# Nuclear spin weights of symmetric tops with three identical nuclei

**Problem.** A pyramidal molecule XY$_3$ has three identical nuclei Y of spin $I$. Its rotational functions carry the quantum numbers $J$, $K$ (component along the molecular axis) and $M$ (component along a space-fixed axis).

(a) Find how permutations of the Y nuclei act on the rotation-inversion functions.
(b) Derive a counting formula for the allowed states.
(c) Evaluate the weights for $K\neq 0$.
(d) Evaluate the weights of the two inversion components for $K=0$, and apply the results to NH$_3$ and ND$_3$.
(e) Check the ND$_3$ weights by constructing the spin states.
(f) Calculate the populations within $J=3$ for a model of ND$_3$.

## Premises and conventions

1. The wave function is a sum of products of electronic, vibrational, inversion, rotational and nuclear spin functions. The electronic state and the vibrational state (inversion apart) are non-degenerate and unchanged by every permutation of the Y nuclei.
2. The inversion coordinate $\rho$ is the height of X above the Y$_3$ plane. The two lowest inversion functions are $\psi_s$, even in $\rho$, and $\psi_a$, odd in $\rho$. Let $\sigma=+1$ for $s$ and $\sigma=-1$ for $a$.
3. Exchange of two identical nuclei multiplies the total wave function by $(-1)^{2I}$: $+1$ for bosons (integer $I$) and $-1$ for fermions (half-integer $I$).
4. H has $I=1/2$ and D has $I=1$. Write $n=2I+1$ for the number of spin states of one Y nucleus.
5. Weights are counted for one value of $M$. The factor $2J+1$ from $M$ and the factor $2I_X+1$ from the spin of X are left out, since they multiply all weights of a given $J$ equally.
6. Hyperfine splittings are set to zero in the energies, so all spin states of a rotation-inversion level share one energy.

## (a) Action of the permutations

Attach a frame to the molecule. The $x$ axis points from the centre of the Y$_3$ triangle to nucleus 1. The $z$ axis is perpendicular to the triangle, on the side from which the order 1, 2, 3 runs counterclockwise. The $y$ axis completes a right-handed frame.

The permutation group has six elements: the identity, two cyclic permutations such as $(123)$, and three exchanges such as $(23)$.

**Cyclic permutation.** The sense of the order 1, 2, 3 is kept, so $z$ and $\rho$ do not change. The $x$ axis now points to another corner, so the frame has turned about $z$ by $2\pi/3$ in one sense or the other. The rotational function depends on the angle $\chi$ about $z$ as $e^{iK\chi}$. It is therefore multiplied by
$$e^{\pm 2\pi iK/3}.$$

**Exchange $(23)$.** Nucleus 1 stays in place, so $x$ is kept. The sense of the order is reversed, so $z\to -z$, and $y\to -y$ follows from right-handedness. The frame has turned by $\pi$ about $x$. Two consequences follow.

- The nucleus X has not moved while $z$ is reversed, so $\rho\to-\rho$. The inversion function is multiplied by $\sigma$.
- The angular momentum component along $z$ changes sign, so a function with $K$ becomes a phase factor times the function with $-K$.

For $K=0$ the rotational function is the spherical harmonic $Y_{JM}(\theta,\phi)$ of the direction of $z$. Reversal of that direction gives
$$Y_{JM}(\pi-\theta,\phi+\pi)=(-1)^JY_{JM}(\theta,\phi).$$

The traces of the permutations over the functions of one level, at fixed $J$, $M$ and $\sigma$, are then as follows.

| Functions | Identity | Each cyclic permutation | Each exchange |
|---|---|---|---|
| pair $+K,-K$ with $K\neq0$ | $2$ | $2\cos(2\pi K/3)$ | $0$ |
| $K=0$ | $1$ | $1$ | $(-1)^J\sigma$ |

The zero in the first row arises because an exchange maps each member of the pair to the other and leaves no diagonal element. The other two exchanges are conjugate to $(23)$ and have the same traces.

## (b) Counting formula

Let $\epsilon(P)=1$ for the identity and the cyclic permutations, and $\epsilon(P)=(-1)^{2I}$ for the exchanges. A cyclic permutation is a product of two exchanges, so premise 3 is equivalent to $P\Psi=\epsilon(P)\Psi$ for all six $P$. Define
$$\Pi=\frac16\sum_P\epsilon(P)\,P .$$

For any permutation $Q$, the products $QP$ run through the whole group as $P$ does. With $\epsilon(QP)=\epsilon(Q)\epsilon(P)$ and $\epsilon(Q)^2=1$ this gives
$$Q\,\Pi=\frac16\sum_P\epsilon(P)\,QP=\epsilon(Q)\,\Pi .$$

Every function $\Pi\Phi$ thus obeys premise 3. Conversely, a function that obeys it satisfies $\Pi\Psi=\Psi$. Multiplication of the last equation by $\epsilon(Q)/6$ and summation over $Q$ give $\Pi^2=\Pi$. So $\Pi$ projects onto the allowed states, and its trace is their number.

The space to be counted is the product of the rotation-inversion functions of one level and the $n^3$ spin functions. The trace of $P$ over a product space is the product of the two traces.

**Spin traces.** Take the basis $|m_1m_2m_3\rangle$. A permutation maps a basis state to a basis state, so its trace is the number of basis states that it leaves unchanged.

- The identity leaves all $n^3$ states unchanged.
- An exchange requires two labels to be equal, which leaves $n^2$ states.
- A cyclic permutation requires all three labels to be equal, which leaves $n$ states.

Let $t_1$, $t_c$ and $t_e$ be the rotation-inversion traces of the identity, a cyclic permutation and an exchange. With two cyclic permutations and three exchanges, the weight is
$$W=\frac16\left[n^3t_1+2n\,t_c+3(-1)^{2I}n^2t_e\right].\qquad(1)$$

## (c) Weights for $K\neq0$

Insert the first row of the table into (1):
$$W=\frac16\left[2n^3+4n\cos\frac{2\pi K}{3}\right]=\frac n3\left[n^2+2\cos\frac{2\pi K}{3}\right].$$

The cosine is $1$ if $K$ is a multiple of 3 and $-1/2$ otherwise. With $n^2=4I^2+4I+1$,
$$W=\frac{n(n^2+2)}3=\frac{(2I+1)(4I^2+4I+3)}{3}\quad(K\text{ a multiple of }3),\qquad(2)$$
$$W=\frac{n(n^2-1)}3=\frac{(2I+1)(4I^2+4I)}{3}\quad(K\text{ not a multiple of }3).\qquad(3)$$

These weights belong to the pair $\pm K$ in **one** inversion component. The exchange term has dropped out, so they are the same for $s$ and $a$, and the same expressions hold for bosons and fermions.

- $I=1/2$, $n=2$: the weights are $4$ and $2$, in the ratio $2:1$.
- $I=1$, $n=3$: the weights are $11$ and $8$, in the ratio $11:8$.

## (d) Weights for $K=0$

Insert the second row of the table into (1) and set $\eta=(-1)^{2I+J}\sigma$:
$$W=\frac16\left[n^3+2n+3\eta n^2\right].$$

The two signs of $\eta$ give
$$W_+=\frac{n(n+1)(n+2)}6,\qquad W_-=\frac{n(n-1)(n-2)}6.\qquad(4)$$

For $n=2$ these are $4$ and $0$. For $n=3$ they are $10$ and $1$. The sign of $\eta$ assigns them to the components:

| Molecule | $J$ even, $s$ | $J$ even, $a$ | $J$ odd, $s$ | $J$ odd, $a$ |
|---|---|---|---|---|
| NH$_3$ | 0 | 4 | 4 | 0 |
| ND$_3$ | 10 | 1 | 1 | 10 |

In NH$_3$ one component of each $K=0$ doublet is absent. In ND$_3$ both are present with weights $10:1$, and the heavier component alternates between $s$ and $a$ as $J$ increases by one.

**Unresolved inversion.** If the two components are counted together, $K=0$ has the weight
$$W_++W_-=\frac{n(n^2+2)}3,$$
which is expression (2). A pair $\pm K$ with $K\neq0$ then has twice the value (2) or (3). Hence, with the doublet summed, each *signed* value of $K$ contributes (2) if it is a multiple of 3, zero included, and (3) otherwise. This is the sense in which the two expressions are the weights of a symmetric top without resolved inversion.

**Sum rule.** Among three successive signed values of $K$, one is a multiple of 3 and two are not. Their weights add up to
$$\frac{n(n^2+2)}3+2\,\frac{n(n^2-1)}3=n^3,$$
the full number of spin states.

## (e) Check by construction of the spin states of ND$_3$

Each deuteron has $m=1,0,-1$. The permutation group of three objects has three irreducible representations: the symmetric one, the antisymmetric one, and one of dimension two.

**Symmetric states.** There is one for each unordered choice of three labels. Sorted by $M_S=m_1+m_2+m_3$, the choices are:

- $M_S=3$: $\{1,1,1\}$
- $M_S=2$: $\{1,1,0\}$
- $M_S=1$: $\{1,1,-1\}$ and $\{1,0,0\}$
- $M_S=0$: $\{1,0,-1\}$ and $\{0,0,0\}$

Negative $M_S$ mirrors positive $M_S$, so the number is $2(1+1+2)+2=10$. Permutations commute with the total deuteron spin, so the states form complete multiplets. The counts $1,1,2,2$ for $M_S=3,2,1,0$ are those of total spin $3$ and total spin $1$, with $7+3=10$ states.

**Antisymmetric states.** The three labels must differ, which leaves the single determinant formed from $1,0,-1$. It has $M_S=0$ and total spin $0$.

**States of the two-dimensional representation.** All $3^3$ basis states together have the counts $1,3,6,7$ for $M_S=3,2,1,0$. Subtraction of the symmetric and antisymmetric states leaves $0,2,4,4$. Each representation takes two states, so there are $0,1,2,2$ representations. These are the counts of total spin $2$ and total spin $1$, with $5+3=8$ representations.

**Comparison.** Deuterons are bosons, so the total function must be symmetric.

- A $K=0$ component that is symmetric under exchange takes the $10$ symmetric spin states. One that is antisymmetric takes the $1$ antisymmetric spin state.
- For $K\neq0$ a multiple of 3, the pair $\pm K$ has one symmetric and one antisymmetric combination, since the exchange has trace zero and square one. The weight is $10+1=11$.
- For other $K$, the pair forms the two-dimensional representation. Its product with a spin representation of the same kind contains one symmetric function, so the weight is $8$.

All weights agree with (2), (3) and (4). The construction also supplies the deuteron spins that enter the hyperfine structure: $3$ and $1$ for weight $10$, $0$ for weight $1$, and $2$ and $1$ for weight $8$.

## (f) Numerical illustration: $J=3$ in a model of ND$_3$

The model has the energies
$$\frac{E}{hc}=BJ(J+1)+(C-B)K^2-\frac{\sigma\Delta}{2},$$
with assumed rotational constants $B=$ 5 cm$^{-1}$ and $C=$ 3 cm$^{-1}$, and an assumed inversion splitting $\Delta=$ 0.05 cm$^{-1}$ that is the same for all levels. The gas is at $T=$ 100 K, in thermal equilibrium over all allowed states.

Within $J=3$ the term $BJ(J+1)$, the factor $2J+1$ and the nitrogen spin factor cancel. The fraction of the $J=3$ molecules in one level is
$$p_{K\sigma}=\frac{W_{K\sigma}\,e^{u K^2+\sigma v}}{\sum_{K'=0}^{3}\sum_{\sigma'}W_{K'\sigma'}\,e^{uK'^2+\sigma' v}},\qquad u=\frac{hc(B-C)}{k_BT},\quad v=\frac{hc\Delta}{2k_BT}.$$

Here $K\geq0$ labels the pair $\pm K$. The inputs give $u=$ 0.0288 and $v=$ 3.60 × 10⁻⁴. Since $J=3$ is odd, the $K=0$ weights are $1$ for $s$ and $10$ for $a$.

| $K$ | $W$ of $s$ | $W$ of $a$ | Fraction in $s$ (%) | Fraction in $a$ (%) |
|---|---|---|---|---|
| $0$ | 1 | 10 | 1.35 | 13.5 |
| $\pm1$ | 8 | 8 | 11.1 | 11.1 |
| $\pm2$ | 8 | 8 | 12.1 | 12.1 |
| $\pm3$ | 11 | 11 | 19.3 | 19.3 |

In either inversion component, the population ratio of $K=\pm3$ to $K=\pm2$ is
$$\frac{p_{3\sigma}}{p_{2\sigma}}=\frac{11}{8}\,e^{5u},$$
which equals **1.59** in this model. The spin weights contribute the factor 1.375 and the Boltzmann factor contributes 1.155.

Temperature $T$ is varied in the figure, which shows the fractions $p_{K\sigma}$ of the four $a$ levels and of the $s$ component of $K=0$, with $B=$ 5 cm$^{-1}$, $C=$ 3 cm$^{-1}$ and $\Delta=$ 0.05 cm$^{-1}$ held fixed. On cooling, the Boltzmann factor favours high $K$, and the $a$ component of $K=0$ falls below $K=\pm2$ at 51.6 K and below $K=\pm1$ at 12.9 K. On heating, the curves for $K=\pm1$ and $K=\pm2$ draw together, as their equal spin weights require, while the two components of $K=0$ stay far apart.

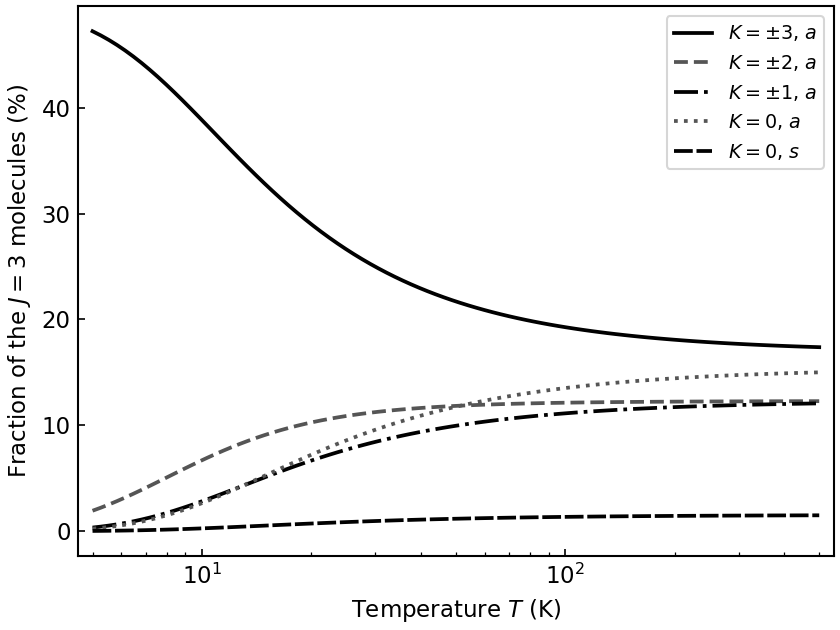

